Question: How do I get the neutralisation and radius of a proton beam from its potential well?

A beam for layer splitting carries I = (20.0 ± 0.2) mA of H⁺ at K = (40.0 ± 0.2) keV along the axis of a grounded tube of radius b = (50.0 ± 0.2) mm. Slow, singly charged positive ions, born throughout the beam, reach the wall with energies from eVₐ to eV₀, where Vₐ = 2.09 V and V₀ = 2.74 V, each uncertain by σ = 0.02 V. These readings are made up for the exercise, and the errors are independent standard deviations. What are the neutralised charge fraction f and the beam radius a, and how well are they determined?

Answer:

The width of the energy range fixes f, and the ratio of its end points fixes a.

Model

Use SI units and take a steady, uniform, round beam in an infinitely long tube. The protons, of mass m and charge e, are nonrelativistic and share the speed given by K = mv²/2, namely v = 2.77 × 10⁶ m/s. Electrons cancel the same fraction f < 1 of their charge everywhere in the beam, and the gap to the wall is charge-free. The slow ions are test charges, born at rest, that fly without collisions.

From parameters to readings

The net charge per length is λ = (1 − f)I/v. Define

U = λ/(4πε₀) = (1 − f)I/(4πε₀v).

By Gauss's law the radial field is 2Ur/a² inside the beam and 2U/r outside. Integrating inward from V(b) = 0 gives

V(r) = 2U ln(b/r) for a ≤ r ≤ b,

V(r) = U[1 − r²/a² + 2 ln(b/a)] for r ≤ a.

This potential is a well for electrons and expels positive ions. An ion born at radius r arrives with energy eV(r), so the end points belong to the beam's edge and axis:

Vₐ = 2U ln(b/a),

V₀ = [(1 − f)I/(4πε₀v)][1 + 2 ln(b/a)].

From readings to parameters

Subtracting eliminates both radii: U = V₀ − Vₐ = 0.65 V. With I/(4πε₀v) = 64.9 V, the solution is

1 − f = 4πε₀vU/I = 1.00 %,

a = b exp[−Vₐ/(2U)] = 10.0 mm.

The plot below shows V(r) for these values of f and a, from the axis to the grounded wall at b = 50.0 mm. Inside the beam the potential falls along a parabola from V₀ to Vₐ, and this drop, U = 0.65 V, is the width of the ions' energy range. Outside it falls logarithmically, through the remaining 2.09 V, to zero at the wall.

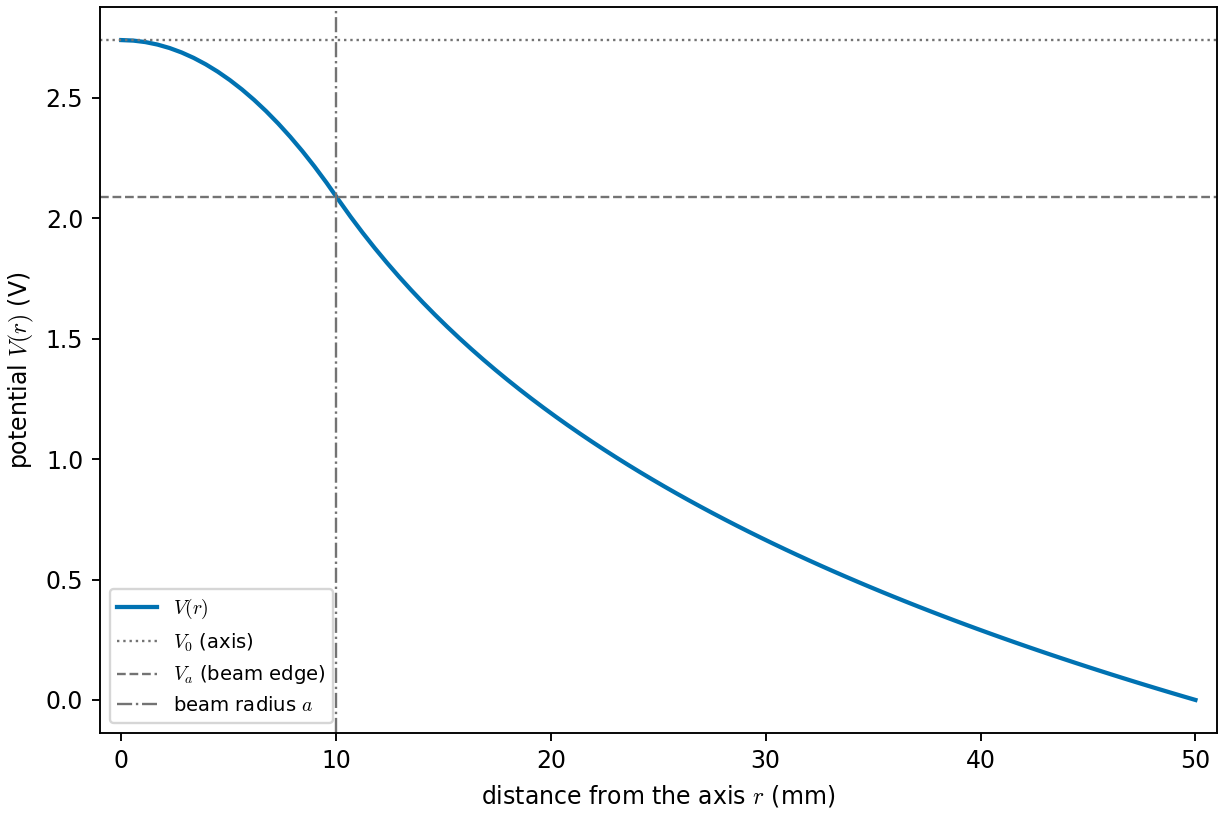

Error propagation

Work to first order in the errors. Taking logarithmic differentials, with v ∝ √K and δU = δV₀ − δVₐ, gives

δ(1 − f)/(1 − f) = (δV₀ − δVₐ)/U + (1/2)δK/K − δI/I,

δa/a = δb/b + (VₐδV₀ − V₀δVₐ)/(2U²).

Independent contributions add in quadrature. Writing σ(x) for the standard deviation of x,

[σ(f)/(1 − f)]² = 2σ²/U² + [σ(K)/K]²/4 + [σ(I)/I]²,

[σ(a)/a]² = [σ(b)/b]² + σ²(V₀² + Vₐ²)/(4U⁴).

The relative errors are 4.5 % for 1 − f and 8.2 % for a. In both sums the voltage term is the largest. The model therefore yields

f = 0.98999 ± 0.00045, a = (10.0 ± 0.8) mm.

The two results share the voltage errors. Averaging the product of the two differentials gives their covariance, σ²(V₀ + Vₐ)/(2U³). Dividing by both relative errors gives a correlation coefficient of 0.96 between 1 − f and a, so an overestimate of the net charge tends to accompany an overestimate of the radius.

A common offset d added to both voltage readings cancels in U. It leaves f unchanged but multiplies the inferred radius by exp[−d/(2U)]. An offset of 0.1 V would make that radius 7.4 % too small.